# Entrainment and source temperature from the rise of a cold nitrogen jet

## Problem

Cold nitrogen vapour leaves a round opening vertically upward into still, uniform room air. It is slightly denser than the air, so the jet slows, stops and falls back. The readings below were made for this exercise and rounded as data are. Each uncertainty is one standard deviation, and the errors of the five readings are independent.

| Reading | Symbol | Value | Uncertainty |
|---|---|---:|---:|
| Radius of the opening | $b_s$ | 3.00 mm | 0.05 mm |
| Exit speed | $w_s$ | 8.0 m/s | 0.1 m/s |
| Top of the upward flow | $H$ | 1.51 m | 0.03 m |
| Height of the radius reading | $z_1$ | 0.750 m | 0.005 m |
| Jet radius at $z_1$ | $b_1$ | 0.126 m | 0.003 m |

Heights are measured from the virtual point source, the point below the opening at which the jet's volume flux extrapolates to zero. The radius $b_1$ is the equivalent top-hat radius defined below. The room is at $T_a=$ 295 K, and $g=$ 9.81 m/s². The molecular masses are 28.014 amu for nitrogen and, as a mean, 28.97 amu for the dry air. These four values are taken as free of error.

Infer the entrainment coefficient $\alpha$, the reduced gravity at the opening and the temperature $T_s$ of the vapour, with their uncertainties.

## Model

The jet is turbulent and steady. In the top-hat description it has one radius $b$, one upward speed $w$ and one density $\rho$ at each height $z$. With $\rho_a$ the density of the air, define

$$
g'=g\,\frac{\rho_a-\rho}{\rho_a},\qquad Q=b^2w,\qquad M=b^2w^2,\qquad F=b^2wg'.
$$

The physical fluxes of volume, specific momentum and buoyancy are $\pi$ times $Q$, $M$ and $F$. For measured profiles, $Q$ and $M$ are the integrals of $w$ and $w^2$ over the cross-section, divided by $\pi$. The equivalent radius is then $b=Q/\sqrt M$. Since the vapour is denser than air, $g'$ and $F$ are negative.

Three premises close the model:

1. Air enters through the side of the jet at speed $\alpha w$, with constant $\alpha$.
2. Density differences are kept in the weight and dropped in the inertia (Boussinesq approximation).
3. The upward flow entrains room air, not gas that is falling back. The recorded top is the height at which $M$ vanishes.

Both gases are treated as ideal, with equal molar heat capacities. When they mix adiabatically at constant pressure, $n_1T_1+n_2T_2=(n_1+n_2)T$, so their volumes add. Entrained air therefore adds volume but no excess mass, and $F$ is independent of height. The balances of volume and momentum are

$$
\frac{dQ}{dz}=2\alpha\sqrt M,\qquad \frac{dM}{dz}=b^2g'=-\frac{|F|\,Q}{M}.
$$

## Solution for the point source

Dividing the first balance by the second gives

$$
Q\,dQ=-\frac{2\alpha}{|F|}M^{3/2}\,dM .
$$

At the point source $Q=0$ and $M=M_0$, hence

$$
Q^2=\frac{8\alpha}{5|F|}\left(M_0^{5/2}-M^{5/2}\right).
$$

Introduce $u=\sqrt{1-(M/M_0)^{5/2}}$, which runs from 0 at the source to 1 at the top. Then

$$
M=M_0(1-u^2)^{2/5},\qquad Q=\sqrt{\frac{8\alpha}{5|F|}}\,M_0^{5/4}\,u .
$$

From $dz=dQ/(2\alpha\sqrt M)$ it follows that

$$
z=L\,J(u),\qquad L=\sqrt{\frac{2}{5\alpha|F|}}\;M_0^{3/4},\qquad J(u)=\int_0^u(1-v^2)^{-1/5}\,dv .
$$

The integral can also be written $J(u)=u\,{}_2F_1(\tfrac15,\tfrac12;\tfrac32;u^2)$. At the top, the substitution $s=v^2$ turns it into half a beta function, $J(1)=\tfrac12B(\tfrac12,\tfrac45)$. The rise height is

$$
\boxed{H=\frac12\,B\!\left(\tfrac12,\tfrac45\right)\sqrt{\frac{2}{5\alpha}}\;\frac{M_0^{3/4}}{\sqrt{|F|}}}
$$

The radius follows from $b=Q/\sqrt M$:

$$
b=2\alpha L\,\varphi(u),\qquad \varphi(u)=u\,(1-u^2)^{-1/5}.
$$

## Inversion

With $M_0$ known, the rise height fixes the product $\alpha|F|$ and leaves the two factors undetermined. The radius reading separates them.

**Length scale.** Write $B$ for $B(\tfrac12,\tfrac45)=$ 2.2993. The top gives $L=2H/B=$ 1.313 m.

**Position of the radius reading.** The parameter $u_1$ solves $J(u_1)=z_1/L$. Because the integrand of $J$ is positive, $J$ increases with $u$, and there is one root for $0<z_1<H$. Here $u_1=$ 0.5579 and $\varphi(u_1)=$ 0.6011.

**Entrainment coefficient.** The radius formula gives

$$
\alpha=\frac{b_1}{2L\,\varphi(u_1)},
$$

so $\alpha=$ 0.0798.

Height $z$ is varied from near the virtual source to just below the top, and the plot shows the jet radius $b$ beside the straight cone $2\alpha z$, with $H=$ 1.51 m and $\alpha=$ 0.0798 held fixed. The jet follows the cone at first and widens increasingly beyond it towards the top. The radius reading, through which the curve passes by construction, lies where the two are still close.

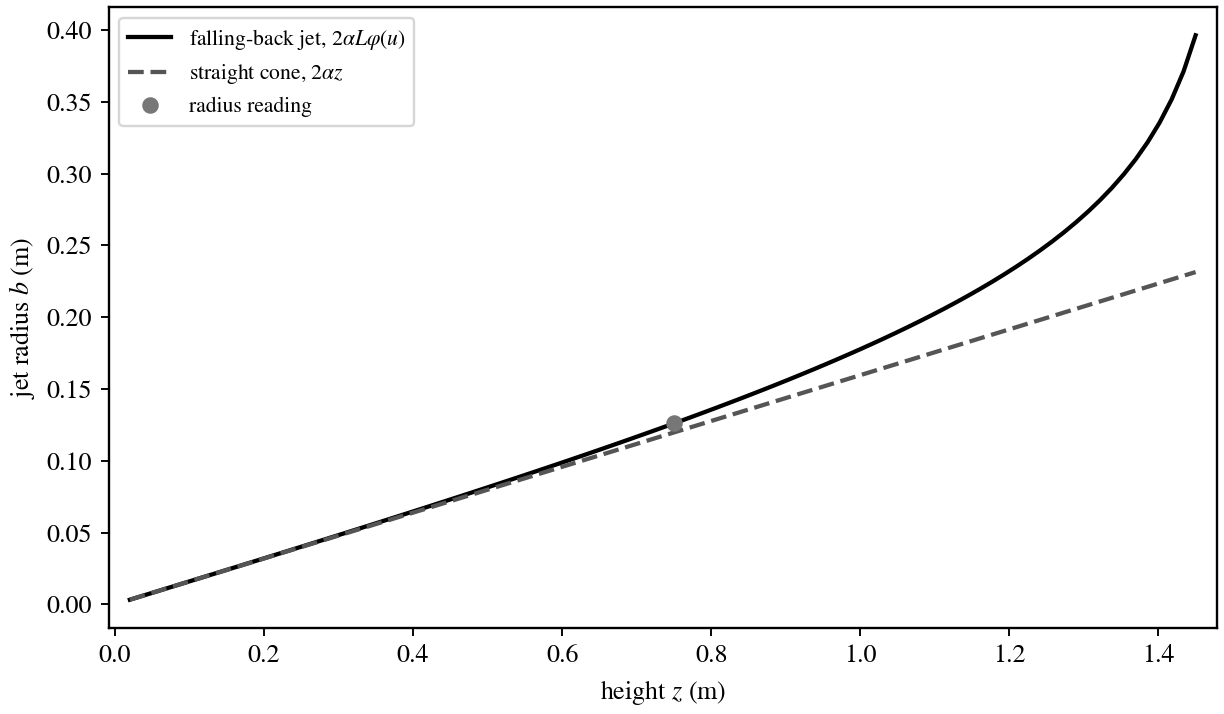

**Reduced gravity.** For uniform exit profiles, the fluxes at the opening are $Q_s=b_s^2w_s$ and $M_s=b_s^2w_s^2$. Setting $M_0=M_s$ and solving the definition of $L$ for $|F|$ gives

$$
|F|=\frac{2M_0^{3/2}}{5\alpha L^2},\qquad |g'_s|=\frac{|F|}{Q_s}=\frac{2\,b_s w_s^2}{5\alpha L^2}.
$$

The values are $|F|=$ 4.02 × 10⁻⁵ m⁴/s³ and $|g'_s|=$ 0.558 m/s².

**Temperature.** The relative density excess at the opening is $\varepsilon=|g'_s|/g=$ 0.0569. At equal pressure the ideal-gas law gives $\rho_s/\rho_a=m_{\mathrm{N_2}}T_a/(m_{\mathrm{air}}T_s)$. Since this ratio is $1+\varepsilon$,

$$
T_s=\frac{m_{\mathrm{N_2}}}{m_{\mathrm{air}}}\,\frac{T_a}{1+\varepsilon},
$$

and $T_s=$ 269.9 K. Nitrogen has the density of the room air at $T_a m_{\mathrm{N_2}}/m_{\mathrm{air}}=$ 285.3 K. The inferred vapour is colder than this, as a falling jet requires.

**Check of $M_0=M_s$.** Applied at the opening, the relation between $Q$ and $M$ reads

$$
M_0^{5/2}=M_s^{5/2}+\frac{5|F|Q_s^2}{8\alpha}=M_s^{5/2}(1+\sigma),\qquad
\sigma=\frac{5|g'_s|b_s}{8\alpha w_s^2}=\left(\frac{b_s}{2\alpha L}\right)^2 .
$$

The last form uses the expression for $|g'_s|$. With the inferred values, $M_0$ exceeds $M_s$ by the fraction $(1+\sigma)^{2/5}-1=$ 8.2 × 10⁻⁵. This is smaller than the relative uncertainty of the exit speed, 0.013.

## How the errors carry through

The errors are propagated to first order. The height $H$ enters $\alpha$ twice: through $L$, and through the position $u_1$ at which the radius is evaluated. The second path needs the logarithmic slope

$$
\lambda=\frac{d\ln\varphi}{d\ln J}
=\frac{J(u_1)}{\varphi(u_1)}\left[1+\frac{2u_1^2}{5(1-u_1^2)}\right],
$$

where the bracket is $\varphi'(u_1)/J'(u_1)$. Its value here is $\lambda=$ 1.122. From $J(u_1)=Bz_1/(2H)$ one has $d\ln\varphi=\lambda(d\ln z_1-d\ln H)$. Therefore

$$
d\ln\alpha=d\ln b_1-\lambda\,d\ln z_1+(\lambda-1)\,d\ln H .
$$

Inserting this in $d\ln|g'_s|=d\ln b_s+2\,d\ln w_s-d\ln\alpha-2\,d\ln H$ yields

$$
d\ln|g'_s|=d\ln b_s+2\,d\ln w_s-d\ln b_1+\lambda\,d\ln z_1-(1+\lambda)\,d\ln H .
$$

Each coefficient times the relative uncertainty of its reading gives a contribution, listed here by magnitude:

| Reading | Contribution to $\alpha$ (%) | Contribution to $\lvert g'_s\rvert$ (%) |
|---|---:|---:|
| $b_s$ | 0 | 1.7 |
| $w_s$ | 0 | 2.5 |
| $H$ | 0.24 | 4.2 |
| $z_1$ | 0.75 | 0.75 |
| $b_1$ | 2.4 | 2.4 |
| Root of the sum of squares | 2.5 | 5.7 |

The radius reading contributes most to the error of $\alpha$, and the top height contributes most to that of $|g'_s|$. In $\alpha$ the two paths of $H$ have opposite signs and nearly cancel, leaving the coefficient $\lambda-1=$ 0.12. In $|g'_s|$ they leave $-(1+\lambda)=$ −2.12.

The two inferred parameters share three readings, so their errors are correlated. With $r_x$ for the relative uncertainty of $x$, their correlation coefficient is

$$
c=-\frac{r_{b_1}^2+\lambda^2r_{z_1}^2+(\lambda^2-1)\,r_H^2}{r_\alpha\,r_{g'}},
$$

which is −0.50. An overestimate of $\alpha$ thus tends to accompany an underestimate of the density excess. Any further quantity computed from both parameters needs this term, or must be traced back to the five readings.

For the temperature, differentiating $T_s\propto(1+\varepsilon)^{-1}$ gives

$$
\delta T_s=T_s\,\frac{\varepsilon}{1+\varepsilon}\,r_{g'} .
$$

The factor $\varepsilon/(1+\varepsilon)=$ 0.054 reduces the relative error. A weakly dense jet therefore gives its absolute temperature with a smaller relative error than its density excess.

## Result

| Inferred quantity | Value | Standard uncertainty |
|---|---:|---:|
| $\alpha$ | 0.0798 | 0.0020 |
| $\lvert g'_s\rvert$ (m/s²) | 0.558 | 0.032 |
| $T_s$ (K) | 269.9 | 0.8 |

These values hold under the stated premises. The uncertainties contain the reading errors and no allowance for errors of the model.

## Dilution at the top

At $u=1$ the volume flux is $Q=2\alpha L\sqrt{M_0}$. With $Q_s=b_s\sqrt{M_s}$ and $M_0=M_s$, it has grown by the factor

$$
D=\frac{2\alpha L}{b_s}=\frac{b_1}{b_s\,\varphi(u_1)} .
$$

Tracing $D$ back to the readings gives

$$
d\ln D=d\ln b_1-d\ln b_s-\lambda\,d\ln z_1+\lambda\,d\ln H .
$$

The result is $D=$ 69.9 with standard uncertainty 2.6. Since $F$ is constant, $|g'|$ varies as $1/Q$, and the relative density excess at the top has fallen to $\varepsilon/D=$ 8.1 × 10⁻⁴.